# Latimer's mass rule: comments in the margin

The line under comment reads: at high temperature the molar vibrational entropy of a crystal is

$$S=\tfrac32R\sum_{i=1}^{n}\ln M_i+\text{(a term free of masses)},$$

where $i$ runs over the $n$ atoms of one formula unit. Each comment below takes up one step of the argument that leads to it.

## 1. "Consider a harmonic crystal"

The premises are these.

- The crystal has $N$ primitive cells with periodic boundaries. Each cell holds one formula unit, and $N\to\infty$ at the end. Atom $i$ of every cell has the same mass $M_i$.
- The nuclei move in a Born–Oppenheimer potential, which contains no nuclear mass. It is expanded to second order about its minimum at fixed volume. The force constants therefore depend neither on the masses nor on $T$.
- The crystal is stable: every $\omega^2$ is positive except for the three uniform translations. The frequencies are bounded above, and near $\mathbf q=0$ each acoustic frequency exceeds a positive constant times $|\mathbf q|$.
- $S$ denotes the vibrational entropy, with $S(0)=0$ by the third law.

All molar quantities refer to one mole of formula units.

## 2. "Each mode contributes $k_B(1+\ln k_BT/\hbar\omega)$"

Where does the 1 come from? With $x=\hbar\omega/k_BT$, a quantum oscillator has the heat capacity $k_Bc(x)$, where

$$c(x)=\frac{x^2e^x}{(e^x-1)^2}=\frac{(x/2)^2}{\sinh^2(x/2)} .$$

The third law turns this into an absolute entropy $k_Bs(x)$:

$$s(x)=\int_0^T c\,\frac{dT'}{T'}=\int_x^\infty\frac{c(y)}{y}\,dy=\frac{x}{e^x-1}-\ln\left(1-e^{-x}\right).$$

To confirm the last form, differentiate it. The two terms $\pm1/(e^x-1)$ cancel, $-c(x)/x$ remains, and the expression vanishes as $x\to\infty$. As $x\to0$ the first term tends to 1 and the second behaves as $-\ln x$, so $s(x)+\ln x\to1$.

The integration from 0 K is what brings in the mass. Between two temperatures at which $c=1$, the entropy change is $k_B\ln(T_2/T_1)$, which contains no frequency. The frequency sits in the constant of integration, and the third law fixes that constant.

The remainder can be bounded. Start from

$$\coth u=\frac1u+\sum_{m=1}^\infty\frac{2u}{u^2+m^2\pi^2}$$

and take minus the derivative:

$$\frac1{\sinh^2u}=\frac1{u^2}-\sum_{m=1}^\infty\frac{2(m^2\pi^2-u^2)}{(m^2\pi^2+u^2)^2}.$$

For $u>0$ each term of the sum is smaller than $2/(m^2\pi^2)$, and these bounds add up to $1/3$. Moreover $\sinh u>u$. With $u=x/2$ this gives

$$1-\frac{x^2}{12}<c(x)<1 .$$

Since $\frac{d}{dx}[s(x)-1+\ln x]=(1-c)/x$, and the bracket vanishes at $x\to0$, integration gives

$$0<s(x)-(1-\ln x)<\frac{x^2}{24}.\qquad(1)$$

"High temperature" thus means the leading form as all $x\to0$, with (1) as its error bound.

## 3. "Sum over the modes"

Write $\langle\cdot\rangle$ for the average over the Brillouin zone. There are $3n$ branches, so the leading form of the molar entropy is

$$S_\infty=3nR\left[1+\ln\frac{k_BT}{\hbar\omega_g}\right],\qquad \ln\omega_g=\frac1{3n}\Big\langle\sum_{s=1}^{3n}\ln\omega_s(\mathbf q)\Big\rangle .\qquad(2)$$

The spectrum enters through one number, its geometric mean frequency $\omega_g$. A sum of logarithms is the logarithm of a product, and this is why a determinant will appear.

## 4. "$S=3nR[\tfrac43+\ln(T/\theta_0)]$"

Equation (2) has a 1 where this line has $4/3$. The difference lies in the definition of $\theta_0$. A Debye spectrum has the normalised density $3\omega^2/\omega_D^3$ on $0<\omega<\omega_D$, and its mean logarithm is

$$\int_0^{\omega_D}\frac{3\omega^2}{\omega_D^3}\ln\omega\,d\omega=\ln\omega_D-\frac13 .$$

Let $\theta_0$ be the Debye temperature of the Debye spectrum that has the same mean logarithm as the crystal. Then

$$k_B\theta_0=e^{1/3}\hbar\omega_g ,\qquad(3)$$

and (2) becomes

$$S_\infty=3nR\left[\frac43+\ln\frac{T}{\theta_0}\right].$$

The crystal need not have a Debye spectrum for this. Equation (3) defines $\theta_0$ for any spectrum that meets the premises.

## 5. "The product of all $\omega^2$ is a determinant over a product of masses"

For a wave of wavevector $\mathbf q$ the equations of motion are

$$M_i\,\omega^2\mathbf u_i=\sum_j\Phi_{ij}(\mathbf q)\,\mathbf u_j ,$$

where each $\Phi_{ij}$ is a $3\times3$ block. Set $\mathbf e_i=\sqrt{M_i}\,\mathbf u_i$, and let $M$ be the diagonal matrix in which each $M_i$ stands three times. The $\omega^2$ are then the eigenvalues of the Hermitian matrix

$$D(\mathbf q)=M^{-1/2}\,\Phi(\mathbf q)\,M^{-1/2}.$$

The determinant of a product is the product of the determinants, so

$$\prod_{s=1}^{3n}\omega_s^2(\mathbf q)=\det D(\mathbf q)=\frac{\det\Phi(\mathbf q)}{\prod_iM_i^3}.\qquad(4)$$

The individual frequencies generally mix masses and force constants. Their product separates the two at every $\mathbf q\neq0$.

## 6. "But the determinant is zero"

At $\mathbf q=0$ it is. The uniform translations have $\omega=0$, so both sides of (4) vanish and their logarithms do not exist. Dropping the zero eigenvalues does not restore the separation. Take a linear chain with three atoms per cell and equal springs $J$ between neighbours. At $q=0$ it moves like a ring of three masses, and the product of the two nonzero eigenvalues is

$$\omega_1^2\omega_2^2=\frac{3J^2(m_1+m_2+m_3)}{m_1m_2m_3}.$$

The total mass has appeared in the numerator.

The way out is to count. The point $\mathbf q=0$ is one of $N$ allowed wavevectors. With the centre of mass held at rest, its $3n-3$ remaining modes have an entropy that does not grow with $N$, so their share per cell tends to zero.

The other wavevectors near the origin need a bound too. There the acoustic frequencies are small and $|\ln\omega|$ grows like $|\ln|\mathbf q||$. In three dimensions the allowed points inside a sphere of radius $\delta$ contribute to the average at most an amount of order $\delta^3(1+|\ln\delta|)$, uniformly in large $N$. This vanishes with $\delta$. The average over allowed wavevectors therefore converges to the zone integral, and (4) may be used under it.

## 7. "Hence $k_B\theta_0=\hbar\sqrt{k_{\rm eff}/M_{\rm eff}}$"

Take the logarithm of (4), average over the zone and divide by $3n$. Logarithms of quantities with dimensions refer here to their numerical values in one fixed coherent set of units. With

$$\ln\kappa=\frac1{3n}\langle\ln\det\Phi(\mathbf q)\rangle,\qquad \ln M_{\rm eff}=\frac1n\sum_{i=1}^n\ln M_i ,$$

the result is $\omega_g^2=\kappa/M_{\rm eff}$. If the atoms are grouped by element, with atomic fractions $c_A$, the second definition reads $\ln M_{\rm eff}=\sum_Ac_A\ln M_A$. The effective mass is a geometric mean.

By (3), the relation for $\theta_0$ holds with

$$k_{\rm eff}=e^{2/3}\kappa .$$

The factor $e^{2/3}$ is the square of the Debye factor in comment 4. If it is left out while the $4/3$ is kept, the entropy comes out too large by $nR$.

## 8. "Hence Latimer's term"

Insert $\ln\omega_g=\frac12\ln\kappa-\frac12\ln M_{\rm eff}$ into (2). The mass part is

$$3nR\cdot\frac12\cdot\frac1n\sum_i\ln M_i=\frac32R\sum_i\ln M_i .$$

The factor $n$ cancels, so every atom carries the same coefficient, $\frac32R$. To give the logarithms pure numbers as arguments, choose a reference mass $M^\circ$, for example 1 amu:

$$S_\infty=\frac32R\sum_{i=1}^n\ln\frac{M_i}{M^\circ}+3nR\left[1+\ln\left(\frac{k_BT}{\hbar}\sqrt{\frac{M^\circ}{\kappa}}\right)\right].\qquad(5)$$

The second term contains the temperature, the force constants and the chosen unit of mass, but no atomic mass. A different $M^\circ$ moves a constant from one term to the other and leaves the sum unchanged.

## 9. "Entropies of the atoms add"

This step needs a further premise. Equation (5) separates the masses for any $\kappa$, but additivity is a statement about several crystals. Suppose they share one value of $\kappa$, or equivalently of $k_{\rm eff}$. At a given $T$ the square bracket in (5) is then a common constant $\beta$, and

$$S_\infty=\sum_{i=1}^n\left[\frac32R\ln\frac{M_i}{M^\circ}+3R\beta\right].$$

Each atom brings a contribution fixed by its mass, whatever its partners. This is Latimer's additivity.

If $\kappa$ differs from crystal to crystal, a balanced reaction among them shows what survives. Let $\nu_C$ be the stoichiometric numbers, positive for products. Atoms are conserved, so the mass terms cancel, and so do the terms proportional to $\sum_C\nu_Cn_C=0$. What remains is

$$\Delta_rS_\infty=-\frac32R\sum_C\nu_Cn_C\ln\kappa_C .$$

The high-temperature reaction entropy is a pure bonding term, and it vanishes when $\kappa$ is common to all the crystals.

## 10. "At room temperature"

A finite temperature calls for a bound on the mass effect itself. Put $\tau=\hbar/k_BT$ and write the full harmonic entropy as $S=R\langle\operatorname{tr}G(D)\rangle$ with $G(\lambda)=s(\tau\sqrt\lambda)$. From $s'=-c/x$ follows $\lambda G'(\lambda)=-\frac12c(\tau\sqrt\lambda)$.

Let $P_i$ project onto the three components of atom $i$. Since $M^{-1/2}$ stands on both sides of $\Phi$,

$$\frac{\partial D}{\partial\ln M_i}=-\frac12(P_iD+DP_i).$$

The derivative of $\operatorname{tr}G(D)$ is $\operatorname{tr}[G'(D)\,\partial D]$, and $G'(D)$ commutes with $D$. Hence

$$\frac{\partial S}{\partial\ln M_i}=-R\langle\operatorname{tr}[P_iDG'(D)]\rangle=\frac R2\langle\operatorname{tr}[P_i\,c(\tau\sqrt D)]\rangle .$$

Now use $1-x^2/12<c<1$. The trace of $P_i$ is 3, and $\langle\operatorname{tr}P_iD\rangle=\varphi_i/M_i$, where $\varphi_i=\langle\operatorname{tr}\Phi_{ii}\rangle$ contains no mass. Therefore

$$\frac32R-\frac{R\tau^2}{24}\frac{\varphi_i}{M_i}<\frac{\partial S}{\partial\ln M_i}<\frac32R .$$

Latimer's coefficient is an upper bound at every finite temperature, and it is approached as $T\to\infty$. If one atom per formula unit is replaced by another of mass $M'>M$ at unchanged force constants, integration over $\ln M$ gives

$$\frac32R\ln\frac{M'}{M}-\frac{R\tau^2\varphi}{24}\left(\frac1M-\frac1{M'}\right)<\Delta S<\frac32R\ln\frac{M'}{M}.\qquad(6)$$

For the absolute entropy, summing (1) over the modes gives

$$0<S-S_\infty<\frac{R\tau^2}{24}\sum_i\frac{\varphi_i}{M_i}.\qquad(7)$$

## 11. "For example": gallium replaced by indium at 298 K

Take a model crystal with the zincblende structure, the arrangement of the semiconductors GaAs and InAs. Each atom is tied to its four neighbours by springs of energy $\frac12\eta|\mathbf u_i-\mathbf u_j|^2$, with an assumed $\eta=$ 40 N/m for both compounds. The masses are given as 69.723 amu for Ga, 114.818 amu for In and 74.922 amu for As. The results belong to this model.

**The force constants.** The three Cartesian components decouple, and each has the matrix

$$\begin{pmatrix}4\eta&-\eta f\\-\eta f^*&4\eta\end{pmatrix},\qquad f=\sum_{\mathbf d}e^{i\mathbf q\cdot\mathbf d},$$

with $\mathbf d$ running over the four bond vectors. Let $\alpha,\beta,\gamma$ be the components of $\mathbf q$ times half the cubic lattice constant (this $\beta$ is an angle). Multiplying out $|f|^2$ gives the determinant

$$\eta^2(16-|f|^2)=4\eta^2(3-\cos\alpha\cos\beta-\cos\beta\cos\gamma-\cos\gamma\cos\alpha).$$

**The average.** A cube in which each angle runs over $2\pi$ contains two copies of the zone, and the integrand is even in each angle together with its period. So each angle may run from 0 to $\pi$. With $A=3-\cos\alpha\cos\beta$ and $B=\cos\alpha+\cos\beta$, where $A\ge|B|$, the integral over $\gamma$ is the standard one:

$$\frac1\pi\int_0^\pi\ln(A-B\cos\gamma)\,d\gamma=\ln\frac{A+\sqrt{A^2-B^2}}2 .$$

The mean logarithm of $16-|f|^2$ is thus

$$\Lambda=\frac1{\pi^2}\int_0^\pi\!\!\int_0^\pi\ln\left[2\left(A+\sqrt{A^2-B^2}\right)\right]d\alpha\,d\beta=2.413.$$

Three equal components and $3n=6$ give $\ln\kappa=\ln\eta+\Lambda/2$, so $\kappa=\eta e^{\Lambda/2}=$ 134 N/m and $k_{\rm eff}=$ 260 N/m.

**The entropies.** Each atom has $\varphi_i=3\cdot4\eta=12\eta$. Equations (3), (5) and (7) then give:

| Model crystal | $M_{\rm eff}$ (amu) | $\theta_0$ (K) | $S_\infty$ (J/(mol K)) | Upper bound on $S-S_\infty$ (J/(mol K)) |
|---|---|---|---|---|
| GaAs | 72.3 | 356 | 57.7 | 1.82 |
| InAs | 92.7 | 314 | 63.9 | 1.45 |

**The mass effect.** Latimer's term for the replacement is

$$\frac32R\ln\frac{M_{\rm In}}{M_{\rm Ga}}=6.22\ \text{J/(mol K)},$$

which is the difference of the two entries for $S_\infty$. By (6), the full harmonic entropy of the model rises by more than 5.85 J/(mol K) and by less than Latimer's value. The lower limit is 94 percent of the upper one. The mass of arsenic appears in neither limit, so both also hold for any other partner atom bound by the same springs.

Inequality (6) is plotted here against temperature for the replacement of gallium by indium, with $\eta$ held at 40 N/m and the masses as given above. The full harmonic $\Delta S$ of the model lies between the curve and the horizontal line. The gap between them shrinks as $1/T^2$, so Latimer's term is fixed ever more tightly on heating, while at low temperature the limits leave much room below it.

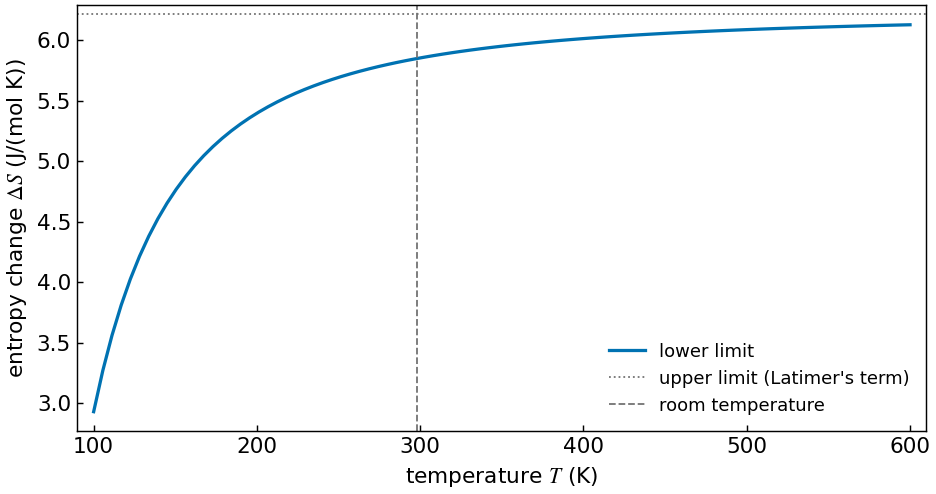

